# Two polyimide layers, one neutral plane: modulus ratio and thickness from strain readings

I want the encapsulation thickness that puts a thin-film transistor at zero bending strain. The substrate is polyimide and so is the bonded encapsulation, but I let the two layers have different moduli. The unknowns are the substrate thickness $d_s$, the modulus ratio $r=Y_e/Y_s$ and the neutral encapsulation thickness $h$.

## Readings

The numbers below are made up for this exercise and rounded as data would be. Three pieces share one substrate of uniform thickness. Each carries the transistor layer, with a strain gauge in it, on the substrate's upper face. One piece is bare. Piece A has an encapsulation of 15.2 µm and piece B one of 44.8 µm.

Strain is positive in tension. Curvature $\kappa$ is that of the neutral plane, and it is positive when the transistor side of the substrate faces outward. Each gauge has its own unknown zero.

| $\kappa$ (1/cm) | bare (%) | A (%) | B (%) |
|---|---|---|---|
| 0.5 | 0.068 | 0.033 | −0.030 |
| 1.0 | 0.127 | 0.065 | −0.059 |
| 1.5 | 0.192 | 0.102 | −0.092 |
| 2.0 | 0.255 | 0.137 | −0.122 |

The standard deviation of a strain reading is 0.002 % (written $\sigma_\varepsilon$), rounding included. That of each encapsulation thickness is 0.3 µm (written $\sigma_d$). I take all these errors as independent and the curvatures as free of error.

**Problem.** Infer $d_s$, $r$ and $h$ with their standard deviations.

## What the gauge slope means

My premises are linear elastic, isotropic layers, perfect bonding, cylindrical bending with no strain along the cylinder axis, no net in-plane force in the bending direction, and a transistor layer of negligible stiffness and thickness. The stress change in each layer is then $Y\varepsilon$, with the plane-strain modulus $Y=E/(1-\nu^2)$, where $E$ is Young's modulus and $\nu$ Poisson's ratio.

I measure $z$ upward from the interface. Let $s$ be the signed height of the interface above the neutral plane. The bending strain is $\varepsilon=\kappa(z+s)$, so the transistor sees $\kappa s$. With $d_e$ the encapsulation thickness, zero net force requires

$$Y_s\int_{-d_s}^{0}(z+s)\,dz+Y_e\int_0^{d_e}(z+s)\,dz=0 ,$$

which gives

$$s=\frac{Y_s d_s^2-Y_e d_e^2}{2(Y_s d_s+Y_e d_e)}=\frac{d_s^2-r d_e^2}{2(d_s+r d_e)} .$$

The strain vanishes at every curvature when $Y_s d_s^2=Y_e d_e^2$, hence at $d_e=h=d_s/\sqrt r$. Multiplying both moduli by the same factor leaves $s$ unchanged, so these readings can yield the ratio $r$ but neither modulus separately.

## From readings to slopes

A gauge reads $\varepsilon_j=a+s\kappa_j$ plus noise, where $a$ is its zero. The least-squares slope and its standard deviation are

$$s=\frac{\sum_j(\kappa_j-\bar\kappa)\varepsilon_j}{\sum_j(\kappa_j-\bar\kappa)^2},\qquad
\sigma_s=\frac{\sigma_\varepsilon}{\sqrt{\sum_j(\kappa_j-\bar\kappa)^2}} .$$

The zero $a$ drops out because $\sum_j(\kappa_j-\bar\kappa)=0$. I write $b$ for the slope of the bare piece and find:

- bare piece, $b$: 12.5 µm
- piece A, $s_A$: 6.98 µm
- piece B, $s_B$: −6.18 µm

All three share the curvature grid and therefore the same standard deviation $\sigma_s$, which is 0.18 µm. The slope is positive in A and negative in B. Since $s$ is positive for $d_e<h$ and negative for $d_e>h$, the signs indicate that the two pieces bracket the neutral thickness.

## Inverting the model

For the bare piece, $d_e=0$ gives $b=d_s/2$, so $d_s=2b$.

For an encapsulated piece I form two combinations of the slope formula:

$$d_s-2s=\frac{r d_e(d_s+d_e)}{d_s+r d_e},\qquad
d_e+2s=\frac{d_s(d_s+d_e)}{d_s+r d_e} .$$

Both are positive. Their quotient is $r d_e/d_s$, and with $d_s=2b$ this becomes

$$r=\frac{4b(b-s)}{d_e(d_e+2s)},\qquad
h=\frac{2b}{\sqrt r}=\sqrt{\frac{b\,d_e(d_e+2s)}{b-s}} .$$

One bare and one encapsulated piece thus suffice to fix the parameters. The second encapsulated piece tests the model:

| Piece | $r$ | $h$ (µm) |
|---|---|---|
| A | 0.626 | 31.6 |
| B | 0.644 | 31.2 |

## How errors reach the neutral thickness

I take the logarithm of $h$ and differentiate:

$$\delta\ln h=g_b\,\delta b+g_s\,\delta s+g_d\,\delta d_e ,$$

$$g_b=-\frac{s}{2b(b-s)},\quad
g_s=\frac{1}{d_e+2s}+\frac{1}{2(b-s)},\quad
g_d=\frac{1}{2d_e}+\frac{1}{2(d_e+2s)} .$$

The coefficient $g_b$ vanishes at $s=0$. For a piece whose transistor already sits at the neutral plane, an error in the bare slope has no first-order effect on $h$. For pieces with $s$ of opposite sign, $g_b$ has opposite signs too.

One standard deviation of each input changes $h$ by these relative amounts:

| Source | A (%) | B (%) |
|---|---|---|
| bare slope | 0.90 | 0.24 |
| own slope | 2.2 | 1.0 |
| own thickness | 1.5 | 0.80 |

Every entry is smaller for B. The variance of $\ln h$ from one piece is

$$V=\sigma_s^2(g_b^2+g_s^2)+\sigma_d^2g_d^2 .$$

The two estimates are not independent, because both use $b$. Their covariance is

$$C=\sigma_s^2\,g_{b,A}\,g_{b,B},$$

which is negative here, since the slopes of A and B have opposite signs.

Before combining the estimates I check that they agree. The difference $\ln h_A-\ln h_B$ has variance $V_A+V_B-2C$. The magnitude of the observed difference is 0.45 times its standard deviation. That is less than one standard deviation, so this comparison gives me no ground to reject a common $h$.

## Combining the pieces

I use $\ln h=w\ln h_A+(1-w)\ln h_B$. Its variance is

$$w^2V_A+(1-w)^2V_B+2w(1-w)C .$$

Setting the derivative with respect to $w$ to zero gives the weight and the smallest variance:

$$w=\frac{V_B-C}{V_A+V_B-2C},\qquad
V_h=\frac{V_AV_B-C^2}{V_A+V_B-2C} .$$

I may hold $w$ fixed in this propagation. A change in $w$ multiplies $\ln h_A-\ln h_B$, which under the model is itself a first-order error, so the product is of second order.

The weight of A is 0.19, and B carries the larger share. The combined neutral thickness is **31.3 µm, with standard deviation 0.37 µm**, the latter from $\sigma_h=h\sqrt{V_h}$.

## The modulus ratio and its error

For a consistent set of parameters I compute the ratio from the combined thickness, $r=(2b/h)^2$. Then

$$\delta\ln r=2\frac{\delta b}{b}-2\,\delta\ln h .$$

The errors of $b$ and $\ln h$ are correlated. With $G_b=w\,g_{b,A}+(1-w)\,g_{b,B}$, their covariance is $G_b\sigma_s^2$, and

$$\operatorname{Var}(\ln r)=4\left(V_h+\frac{\sigma_s^2}{b^2}-\frac{2G_b\sigma_s^2}{b}\right).$$

The inferred parameters are:

| Parameter | Value | Standard deviation |
|---|---|---|
| $d_s$ (µm) | 25.0 | 0.36 |
| $r=Y_e/Y_s$ | 0.641 | 0.024 |
| $h$ (µm) | 31.3 | 0.37 |

The relative error of $h$ is less than half that of $r$.

As a check I put $d_s$ and $r$ from this table back into the slope formula. It returns 6.89 µm for A and −6.13 µm for B. Each differs from the measured slope by less than $\sigma_s$.

The measured slopes are compared here with the slope formula for the inferred ratio, $r$ = 0.641, and for equal moduli, $r=1$, with $d_s$ held at 25.0 µm in both curves. The curve for the inferred ratio passes close to the points of A and B and crosses zero at $h$, between them. The line for equal moduli also starts at the bare piece, but it runs clearly below both encapsulated pieces and reaches zero at a smaller thickness.

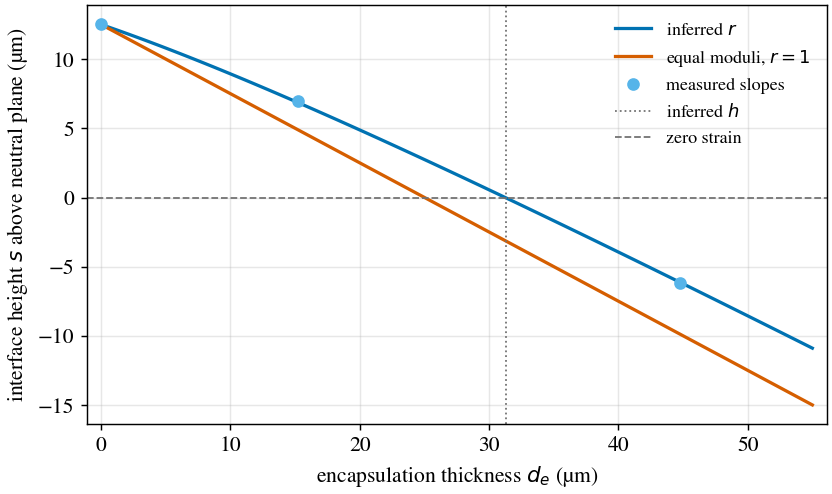

## What the result means for the transistor

Suppose I make the encapsulation as thick as my estimate, while the true neutral thickness differs from it slightly. Differentiating $s$ at the neutral point, where $r=d_s^2/h^2$, gives

$$\left.\frac{\partial s}{\partial d_e}\right|_{d_e=h}=-\frac{d_s}{d_s+h} .$$

To first order, an estimate that is too large by $\delta h$ therefore leaves the strain

$$\varepsilon=-\kappa\,\frac{d_s}{d_s+h}\,\delta h .$$

At the largest curvature in the readings, one standard deviation of $h$ corresponds to a strain of magnitude 0.0033 %.

I compare this with an encapsulation as thick as the substrate. Setting $d_e=d_s$ gives

$$s=\frac{d_s}{2}\,\frac{1-r}{1+r},$$

and at the same curvature the transistor strain is 0.055 %, in tension. Equal thicknesses are neutral if and only if $r=1$, and the inferred ratio lies more than five standard deviations below 1. For this pair of polyimide layers, the inferred neutral encapsulation is thicker than the substrate.